Overlimiting Conductance by Surface Conduction in a Charged Pore

A cathode at the end of a pore draws cations out of a salt solution. Diffusion alone limits the current it can draw, because the salt concentration at the cathode cannot fall below zero. Fixed charge on the pore wall changes this balance. The derivation below gives the current-voltage relation of the pore in the leaky-membrane model. A negative wall adds a conductance that persists above the limiting current, while a positive wall lowers the limit.

1. Premises and conventions

Geometry. The pore is straight, with length L, constant cross-sectional area A and constant perimeter p. The coordinate x runs from the mouth at x = 0 to the cathode at x = L. The current density I is the current per unit open pore area, counted positive toward the cathode.

Ions. The salt has cations of charge +ze and anions of charge −ze, with e > 0. The ions are ideal and dilute. Their number densities c₊ and c₋ are averages over the cross-section. The cation diffusivity is D and the anion diffusivity is D₋.

Potential. Each cross-section is assigned one electric potential ψ. Its dimensionless form is φ = zeψ/(kT), with k the Boltzmann constant and T the uniform temperature. The zero of φ is placed just inside the mouth, so φ(0) = 0.

Transport. Ions move by diffusion and by migration, with mobilities given by the Einstein relation. The liquid is at rest, and no ions are created or consumed inside the pore or at its side wall. The state is steady and the cathode surface stays at x = L.

Wall. The wall carries a fixed, uniform charge σ per unit area. Every slice of the pore, taken together with its wall, is electrically neutral.

Ends. The cathode consumes cations and passes no anions. The reservoir has the uniform salt density c_s up to the mouth, and both ions are in local equilibrium across the mouth.

The pore voltage V is the potential just inside the mouth minus the potential at x = L. Its dimensionless form is

v = zeV/(kT), so that φ(L) = −v.

It is convenient to express the wall charge as a number density,

N = |σ|p/(2zeA),   (1)

and to record its sign by s = +1 for a negative wall and s = −1 for a positive wall.

2. Neutrality of a slice

A slice of thickness dx contains the ionic charge ze(c₊ − c₋)A dx and the wall charge σp dx. Their sum vanishes:

ze(c₊ − c₋)A + σp = 0.

Since σ = −s|σ|, this gives

c₊ = c₋ + s|σ|p/(zeA) = c₋ + 2sN.   (2)

A negative wall therefore adds 2N cations per unit volume to those paired with anions. A positive wall removes the same number.

3. Zero anion flux

The Nernst–Planck fluxes are

J₊ = −D(dc₊/dx + c₊ dφ/dx),   (3)
J₋ = −D₋(dc₋/dx − c₋ dφ/dx).   (4)

In the steady state, with no sources inside the pore, J₋ has the same value at every x. The cathode passes no anions, so this value is zero. Because D₋ is positive, equation (4) becomes

dc₋/dx = c₋ dφ/dx.

Dividing by c₋ and integrating from the mouth gives

c₋ = c₀ exp(φ),   (5)

where c₀ is the anion density just inside the mouth. The anions follow a Boltzmann distribution along the pore, and D₋ has dropped out of the problem.

4. Cation flux and current

Insert equation (2) into equation (3). The term 2sN is constant, so its derivative vanishes:

J₊ = −D[dc₋/dx + c₋ dφ/dx + 2sN dφ/dx].

By the zero-flux condition, c₋ dφ/dx equals dc₋/dx. Hence

J₊ = −2D d(c₋ + sNφ)/dx.   (6)

The steady flux J₊ is also independent of x. Integration of equation (6) from 0 to L then gives

J₊L = 2D[c₋(0) − c₋(L)] + 2DsN[φ(0) − φ(L)].

Equation (5) supplies c₋(0) = c₀ and c₋(L) = c₀ exp(−v), and the potential difference is v. The anions carry no current, so I = zeJ₊ and

I = (2zeD/L)[c₀(1 − exp(−v)) + sNv].   (7)

The first term comes from the fall in salt density along the pore. The second comes from the charge that compensates the wall.

5. The negative wall

For s = +1, define

I_lim = 2zeDc₀/L,   ρ = N/c₀ = |σ|p/(2zec₀A).   (8)

Equation (7) becomes

I/I_lim = 1 − exp(−v) + ρv.   (9)

With ρ = 0 the right side stays below 1 for every finite voltage, so I_lim is the limiting current density of a pore with mouth density c₀ and no wall charge. With ρ > 0 the derivative of the right side is

exp(−v) + ρ,

which is positive. The current starts at zero, rises steadily with v and grows without bound. It therefore passes I_lim at one voltage, where ρv = exp(−v), and exceeds I_lim at all higher voltages.

The slope falls from 1 + ρ at v = 0 toward ρ as v → ∞. At high voltage the curve approaches the straight line

I = I_lim + GV,   G = I_lim ρ ze/(kT).   (10)

Substitution of equation (8) into G gives

G = (2zeDc₀/L) · |σ|p/(2zec₀A) · ze/(kT) = zeD|σ|p/(kTAL).   (11)

The density c₀ cancels. The overlimiting conductance per unit pore area is linear in the magnitude of the wall charge and independent of the salt concentration. The salt concentration does enter the intercept I_lim.

Equation (11) has a direct interpretation. A density 2N of cations with mobility zeD/(kT) has the conductivity 2N(ze)²D/(kT). Division by L, followed by use of equation (1), reproduces G. The overlimiting slope is thus the conductance that the wall-compensating cations would have if they alone filled the whole pore.

6. Where the voltage drops

Let u(x) = −φ(x) be the dimensionless voltage drop between the mouth and the point x. Integrating equation (6) from 0 to x, instead of to L, gives for the negative wall

x/L = [1 − exp(−u) + ρu]/[1 − exp(−v) + ρv].   (12)

The numerator increases with u, so each x belongs to one value of u. Differentiation of equation (12) yields the field:

du/dx = [1 − exp(−v) + ρv]/{L[exp(−u) + ρ]}.   (13)

The field grows toward the cathode, because exp(−u) falls along the pore. It remains finite, because ρ stays in the denominator.

For ρ < 1, and for a voltage v > ln(1/ρ), there is a point x₁ at which exp(−u) = ρ. There the anion density c₋ has fallen to N. Setting u = ln(1/ρ) in equation (12) gives

x₁/L = [1 − ρ + ρ ln(1/ρ)]/[1 − exp(−v) + ρv].   (14)

Between x₁ and the cathode, c₋ is less than N while c₊ = c₋ + 2N. Cations paired with anions then make up less than one third of all cations. The wall-compensating cations therefore carry more than two thirds of the cation migration current in this depleted part of the pore. As v increases, the denominator of equation (14) grows, so x₁ moves toward the mouth and the depleted part lengthens.

7. Connection to the reservoir

The density c₀ belongs to the inside of the mouth. To compare walls of opposite sign at the same reservoir concentration, c₀ must be expressed through c_s.

Local equilibrium makes the electrochemical potential of each ion continuous across the mouth. For ideal ions, this means that ln c₊ + φ and ln c₋ − φ are each continuous. Adding them removes the potential:

c₊(0)c₋(0) = c_s².

With c₋(0) = c₀ and c₊(0) = c₀ + 2sN from equation (2),

c₀² + 2sNc₀ − c_s² = 0.

The positive root is

c₀ = S − sN,   S = √(c_s² + N²).   (15)

For the negative wall c₀ = S − N, which is smaller than c_s. In the limit N/c_s → 0 the ratio c₀/c_s tends to 1, and c₀ in equation (8) may then be replaced by c_s to leading order.

Continuity of ln c₋ − φ also fixes the potential step at the mouth. The dimensionless potential just inside exceeds that of the reservoir by ln(c₀/c_s). This step does not depend on the current. Measuring the voltage from the reservoir instead of from inside the mouth therefore shifts the current-voltage curve along the voltage axis and leaves the slope G unchanged.

8. The positive wall

For s = −1, equation (15) gives c₀ = S + N. Equations (2) and (5) give the cation density at the cathode:

c₊(L) = (S + N) exp(−v) − 2N.

A density cannot be negative. The pore voltage is therefore bounded by

v ≤ v_m = ln[(S + N)/(2N)].   (16)

The bound is positive because S > N. Within it, equation (7) has the derivative

dI/dv = (2zeD/L)[(S + N) exp(−v) − N] ≥ (2zeD/L)N > 0.

The current thus increases up to v_m, and its largest value is reached there. Since (S + N) exp(−v_m) = 2N, equation (7) gives

I_m = (2zeD/L)[S + N − 2N − Nv_m]
    = (2zeD/L)[S − N − N ln((S + N)/(2N))].   (17)

The factor S − N is the mouth density c₀ of the negative wall. For equal |σ| and equal c_s, the first part of equation (17) is therefore the I_lim of the negative wall, and the second part lowers it. The positive wall has a maximum current below that I_lim, and the negative wall has no maximum within the premises.

The two signs differ because the cathode consumes cations. At a negative wall the compensating charge consists of cations, which can carry current to the cathode even where the salt is depleted. At a positive wall it consists of anions, whose flux is zero. Neutrality then keeps the anion density at or above 2N, and the cations run out while anions remain.

9. Illustration: an anodic alumina template with either wall charge

Consider a model anodic alumina template with cylindrical pores that end on a copper cathode. The pore radius is r = 100 nm and the length is L = 50 µm. For a cylinder, p/A = 2πr/(πr²) = 2/r. The pores hold a model copper salt with z = 2, in contact with a reservoir of density c_s = 6 × 10¹⁸ cm⁻³ at T = 300 K. The cation diffusivity D = 5 × 10⁻⁶ cm² s⁻¹ and the wall-charge magnitude |σ| = 0.02 C m⁻² are assumed parameters. One template has a negative wall and the other a positive wall, with the same |σ|.

Common quantities. Equation (1) gives N = |σ|/(zer) = 6.24 × 10¹⁷ cm⁻³. The thermal voltage is kT/(ze) = 12.9 mV.

Negative wall. Equation (15) gives the mouth density c₀ = 5.41 × 10¹⁸ cm⁻³, and equation (8) gives

ρ = 0.115,   I_lim = 34.7 A m⁻².

At a pore voltage V = 0.2 V the dimensionless voltage is v = 15.5. Equation (9) then yields

I/I_lim = 2.79,   I = 96.6 A m⁻².

The overlimiting conductance from equation (11) is

G = 309 A V⁻¹ m⁻².

By the derivative of equation (9), the slope of the current-voltage curve at this voltage exceeds G by the fraction exp(−v)/ρ = 1.7 × 10⁻⁶. Equation (14) places the start of the depleted part at x₁/L = 0.407.

Dependence on salt and charge. Raise V from 0.2 V to 0.3 V and divide the increase in I by the increase in V. Equation (7) gives 309 A V⁻¹ m⁻² for the stated reservoir. With the salt density doubled, it gives 309 A V⁻¹ m⁻². With the original salt density and |σ| doubled, it gives 619 A V⁻¹ m⁻². The slope follows the wall charge and not the salt concentration, as equation (11) requires.

Equation (7) is plotted here as current density against pore voltage for the negative wall and for an uncharged wall, with r = 100 nm, L = 50 µm, z = 2, T = 300 K and D = 5 × 10⁻⁶ cm² s⁻¹ held fixed; the stated values are c_s = 6 × 10¹⁸ cm⁻³ and |σ| = 0.02 C m⁻². Without wall charge the current levels off, while each charged pore approaches a rising straight line. Doubling c_s shifts this line upward without changing its slope, and doubling |σ| makes it twice as steep.

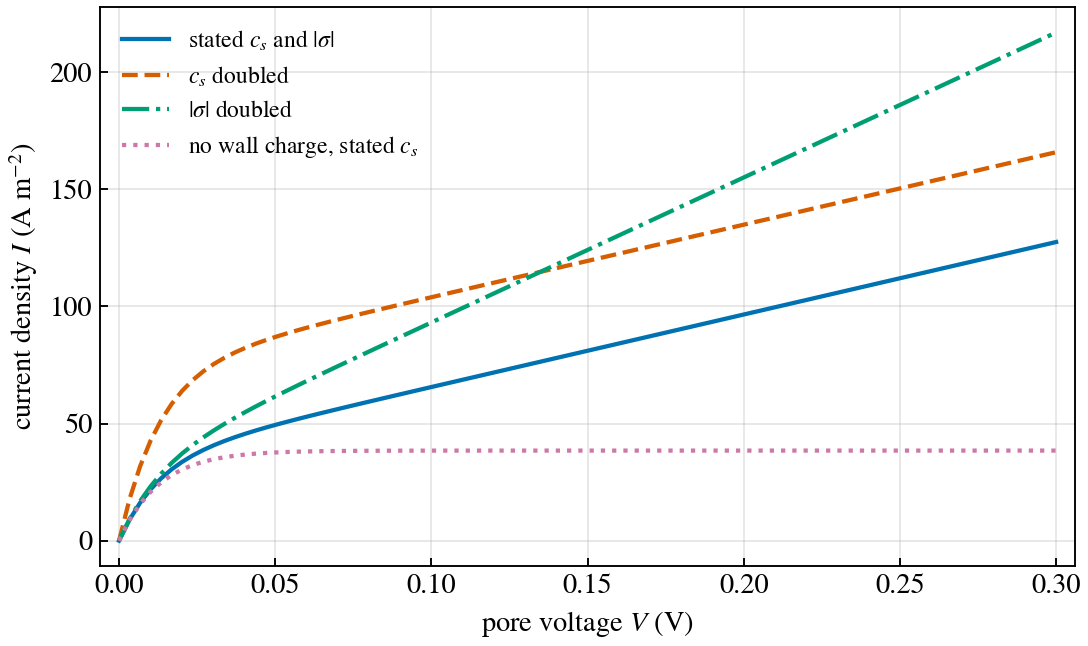

Positive wall. The mouth density is now S + N = 6.66 × 10¹⁸ cm⁻³. Equation (16) limits the pore voltage to 21.6 mV, and equation (17) gives the maximum current density

I_m = 28.0 A m⁻².

The model template with the negative wall, at V = 0.2 V, carries 3.45 times the largest current density that the positive wall permits.